# Horizontal-vertical bias along a ring-field slit

**Conventions.** I put the reflecting plane of the mask at $z=0$. The absorber fills $0<z<h$, has vertical side walls and is opaque. Light travels in straight rays and reflects specularly at $z=0$, and I represent the illumination at each field point by its chief ray, at angle $\theta$ to the mask normal. The scan direction is $y$, and $x$ runs across the scan. Horizontal lines run along $x$, vertical lines along $y$. The azimuth $\phi$ is the angle between the plane of incidence and the scan direction, with $|\phi|\le\pi/2$. The optics reduce mask lengths by the same factor $M$ along $x$ and $y$. I count bias as positive when a dark line gets wider, or equivalently when a bright space gets narrower. Wafer widths are geometric: mask widths divided by $M$, without diffraction or resist response.

## Problem 1: the shadow in a trench

A trench of width $w$ separates two absorber walls. The plane of incidence is perpendicular to the walls. How wide is the part of the trench floor that sends light back to the optics?

**Solution.** I let $s$ be the coordinate across the trench, with walls at $s=0$ and $s=w$, and let the ray travel towards larger $s$. A ray that reflects at $s$ has to clear two obstacles.

On the way in, it crosses the height $h$ at $s-h\tan\theta$. It misses the left wall if
$$s-h\tan\theta>0 .$$

On the way out, it reaches the height $h$ at $s+h\tan\theta$. It misses the right wall if
$$s+h\tan\theta<w .$$

Both conditions hold for $h\tan\theta<s<w-h\tan\theta$. For $w>2h\tan\theta$ the bright width is therefore
$$w_{\rm bright}=w-2h\tan\theta .$$

The factor 2 comes from the two passes: one wall shades the incoming light, the other blocks the reflected light. The two dark strips are equally wide, so the bright strip stays centred in the trench.

In a periodic pattern of mask pitch $P$ the dark width is
$$P-w_{\rm bright}=(P-w)+2h\tan\theta .$$
The absorber line, of width $P-w$, thus appears wider by the same amount that the space loses. This amount does not depend on $w$ or $P$.

## Problem 2: a plane of incidence at any azimuth

The plane of incidence now has azimuth $\phi$, and the in-plane normal of the lines makes an angle $\psi$ with the scan direction. What replaces $\tan\theta$ in the shadow?

**Solution.** I write the direction of the incoming ray and the normal of the lines as
$$\mathbf k=(\sin\theta\sin\phi,\ \sin\theta\cos\phi,\ -\cos\theta),\qquad
\mathbf n=(\sin\psi,\ \cos\psi,\ 0).$$

Only displacement along $\mathbf n$ brings a ray closer to a wall. Displacement along the line leaves the distance to both walls unchanged, because the lines are taken as long and uniform. Per unit of height travelled, the displacement along $\mathbf n$ is
$$\frac{\mathbf k\cdot\mathbf n}{|k_z|}
=\tan\theta\,(\sin\phi\sin\psi+\cos\phi\cos\psi)
=\tan\theta\cos(\phi-\psi).$$

Reflection reverses $k_z$ and keeps the in-plane components, so the outgoing ray has the same displacement per unit height. If the sign of $\cos(\phi-\psi)$ changes, the two walls exchange their roles and the total shadow stays the same. The argument of Problem 1 then gives the mask-side shadow
$$S(\phi,\psi)=2h\tan\theta\,|\cos(\phi-\psi)| ,$$
provided that the trench is wider than $S$.

It is the tangent that gets projected, not the angle: the ray's slope in the cross-section of the lines is $\tan\theta\,|\cos(\phi-\psi)|$.

## Problem 3: the bias difference on the wafer

Find the wafer bias of horizontal and vertical lines, and their difference.

**Solution.** Horizontal lines run along $x$, so their normal points along $y$ and $\psi=0$. Vertical lines have their normal along $x$, so $\psi=\pi/2$. I divide the mask-side shadows by $M$ and define
$$B_0=\frac{2h\tan\theta}{M}.$$

With $|\phi|\le\pi/2$, where $\cos\phi\ge0$, the two biases are
$$b_H=B_0\cos\phi,\qquad b_V=B_0|\sin\phi| .$$

Their difference is
$$\boxed{\ \Delta(\phi)=b_H-b_V=\frac{2h\tan\theta}{M}\left(\cos\phi-|\sin\phi|\right)\ }$$

A positive $\Delta$ means that horizontal dark lines print wider than vertical ones drawn at the same width. For bright spaces the order is reversed: the horizontal space prints narrower by $\Delta$.

The squares satisfy $b_H^2+b_V^2=B_0^2$. Rotating the plane of incidence thus moves bias from one orientation to the other while this sum stays fixed.

## Problem 4: the maximum, the zero and the corner

Where is $\Delta(\phi)$ largest, where does it vanish, and how does it leave its maximum?

**Solution.** The function is even in $\phi$, so I study $0\le\phi\le\pi/2$. There
$$\Delta=B_0(\cos\phi-\sin\phi)=\sqrt2\,B_0\cos\!\left(\phi+\frac{\pi}{4}\right),$$
$$\frac{d\Delta}{d\phi}=-B_0(\sin\phi+\cos\phi)<0 .$$

The difference falls steadily from $B_0$ at $\phi=0$ to $-B_0$ at $\phi=\pi/2$. Its maximum is at $\phi=0$, where the plane of incidence contains the scan direction. Its zero is at $|\phi|=\pi/4$, that is, at 45°. There the two orientations have equal shadows, each $B_0/\sqrt2$. A vanishing difference does not mean vanishing bias.

At $\phi=0$ the slope is $-B_0$ per radian on the right and $+B_0$ per radian on the left. The maximum is a corner, not a smooth top. To first order,
$$\Delta\simeq B_0(1-|\phi|).$$

The linear loss comes entirely from the vertical lines, whose shadow grows as $|\phi|$. The shadow of the horizontal lines changes in second order.

The linear loss of $\Delta$ at small $|\phi|$ comes from $b_V$, which rises at once while $b_H$ starts out flat. The figure shows both biases and their difference in units of $B_0$, with $h$, $\theta$ and $M$ held fixed; since all three are even in $\phi$, they are drawn against $|\phi|$. At 45° the curves of $b_H$ and $b_V$ cross well above zero, and $\Delta$ changes sign.

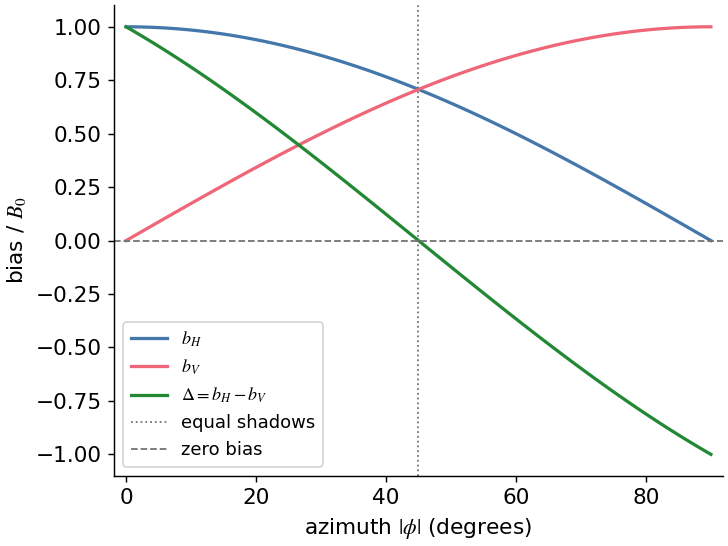

## Problem 5: from azimuth to slit position

The slit is a thin arc centred on the axis of a rotationally symmetric projection system, whose stop is also centred on that axis. Express $\Delta$ through the wafer coordinate $x$ along the slit, measured from the slit centre.

**Solution.** A chief ray passes through its field point and through the centre of the stop. The stop centre lies on the axis, so the ray stays in the plane that contains the axis and the field point. This fixes the plane of the reflected chief ray at the mask, and specular reflection puts the incoming chief ray in the same plane.

Rotation about the axis carries one point of the arc into another and takes the chief ray with it. Hence $\theta$ is constant along the arc, while the plane of incidence turns with the radius vector. At the slit centre the radius vector points along the scan direction. If the arc has radius $R$ on the mask, a point at azimuth $\phi$ lies at cross-scan distance $R|\sin\phi|$ from the slit centre.

On the wafer both lengths shrink by $M$. With $r=R/M$,
$$|\sin\phi|=\frac{|x|}{r},\qquad
\Delta(x)=B_0\left(\sqrt{1-\frac{x^2}{r^2}}-\frac{|x|}{r}\right).$$

An image inversion along $x$ changes nothing, because $\Delta$ is even.

For a model slit I take an assumed wafer-side arc radius $r$ = 40 mm and an assumed half-length of 13 mm. The azimuth at the slit end is then 19.0°, and the bias difference there is 0.621 $B_0$. This model slit ends before the zero of Problem 4, so horizontal lines keep the larger bias along its whole length.

During the scan a mask feature moves along $y$ and keeps its $x$. It crosses the thin arc at one azimuth, so the correction it needs depends on $x$ and not on $y$.

## Problem 6: correcting the mask

First find the local mask correction that removes the bias. Then suppose that a single horizontal-vertical correction $c$, in wafer units, has to serve the whole slit. Which $c$ minimises the mean square residual, and which minimises the worst residual?

**Solution.** The shadow does not depend on the trench width, so I can add it to the drawn space. At azimuth $\phi$ I widen horizontal spaces on the mask by $2h\tan\theta\cos\phi$ and vertical spaces by $2h\tan\theta\,|\sin\phi|$. At fixed pitch the absorber lines become narrower by the same amounts. The shadow then restores the intended width, provided that some absorber remains between neighbouring spaces.

For a single correction the residual is $\Delta(x)-c$. I set $v=|x|/r$ and let $u$ be the value of $v$ at the slit end. Setting the derivative of the mean square with respect to $c$ to zero makes $c$ the slit average:
$$\bar\Delta=\frac{B_0}{u}\int_0^u\left(\sqrt{1-v^2}-v\right)dv
=\frac{B_0}{2}\left(\sqrt{1-u^2}+\frac{\arcsin u}{u}-u\right).$$

The second derivative with respect to $c$ is positive, so this is the minimum.

For the worst residual, $\Delta$ falls steadily from the centre to the end, and the extreme residuals sit at these two places. Their larger magnitude is least when they are equal and opposite:
$$c_{\rm mid}=\frac{\Delta(0)+\Delta_{\rm end}}{2},\qquad
|\text{residual}|_{\max}=\frac{\Delta(0)-\Delta_{\rm end}}{2}.$$

For the model slit of Problem 5 I get these values in units of $B_0$:

| Correction used everywhere | $c/B_0$ | Worst residual$/B_0$ |
|---|---:|---:|
| Value at slit centre | 1 | 0.379 |
| Slit average | 0.820 | 0.199 |
| Midpoint of the extremes | 0.810 | 0.190 |

The midpoint halves the worst residual of the slit-centre correction. Within the model, a correction that follows $x$ removes the residual altogether.

## Problem 7: slit centre, 0.33 NA and 60 nm TaBN

A scanner has a wafer-side numerical aperture of 0.33, and its mask carries 60 nm of TaBN absorber. I assume a chief-ray angle $\theta$ = 6° and a reduction factor $M$ = 4. Find the bias difference at the slit centre and the corrected mask width for spaces of 16 nm at a pitch of 32 nm, both in wafer units. What lower bound does the numerical aperture set on the bias?

**Solution.** At the slit centre $\phi=0$. The vertical lines have no chief-ray shadow, and the horizontal lines have the full one. On the mask it is
$$S=2h\tan\theta,$$
which gives 12.6 nm. On the wafer,
$$\Delta(0)=B_0=\frac{2h\tan\theta}{M},$$
so **the horizontal-vertical bias difference is 3.15 nm**. The TaBN enters through its thickness, since opacity is a premise. The number belongs to this geometric model with its assumed angle and reduction.

The target space is 64 nm wide on the mask. This exceeds $S$, as the shadow formula requires. The widths are:

| Quantity | Horizontal | Vertical |
|---|---:|---:|
| Wafer space without correction (nm) | 12.8 | 16 |
| Corrected mask space (nm) | 76.6 | 64 |
| Absorber left between corrected spaces (nm) | 51.4 | 64 |
| Wafer space with correction (nm) | 16 | 16 |

The correction widens the horizontal mask space by $S$, or by $S/2$ at each edge. Absorber remains between the spaces, so the condition of Problem 6 is met.

**The bound from the numerical aperture.** The aperture $\mathrm{NA}$ does not appear in $\Delta$, but it restricts $\theta$. I require that the full cone of light arriving at the mask and the full cone collected from it do not overlap. Seen from the mask, in the plane of the direction cosines, each cone is a disk of radius $\mathrm{NA}/M$. The disks are centred at $+\sin\theta$ and $-\sin\theta$ on the scan axis. They are separate if the distance between their centres exceeds the sum of their radii:
$$2\sin\theta>\frac{2\,\mathrm{NA}}{M}
\quad\Longrightarrow\quad \sin\theta>\frac{\mathrm{NA}}{M}.$$

The smallest angle is 4.73°, and the assumed angle lies above it. Since $\tan\theta$ grows with $\theta$, the slit-centre bias obeys
$$B_0>\frac{2h}{M}\,\frac{\mathrm{NA}/M}{\sqrt{1-(\mathrm{NA}/M)^2}}
=\frac{2h\,\mathrm{NA}}{M\sqrt{M^2-\mathrm{NA}^2}} .$$

For the stated thickness and aperture and the assumed reduction, the bound is 2.48 nm. At fixed $h$, $M$ and $\mathrm{NA}$, a smaller chief-ray angle can therefore lower the bias to this bound and no further while the full cones stay separate.

**Two sensitivities.** The bias is proportional to $h$, so each nanometre of absorber thickness contributes 0.0526 nm on the wafer. Along the slit, Problem 5 gives an initial slope of magnitude $B_0/r$. With the assumed arc radius, the bias difference starts to fall from its slit-centre value at 0.0788 nm per millimetre on either side.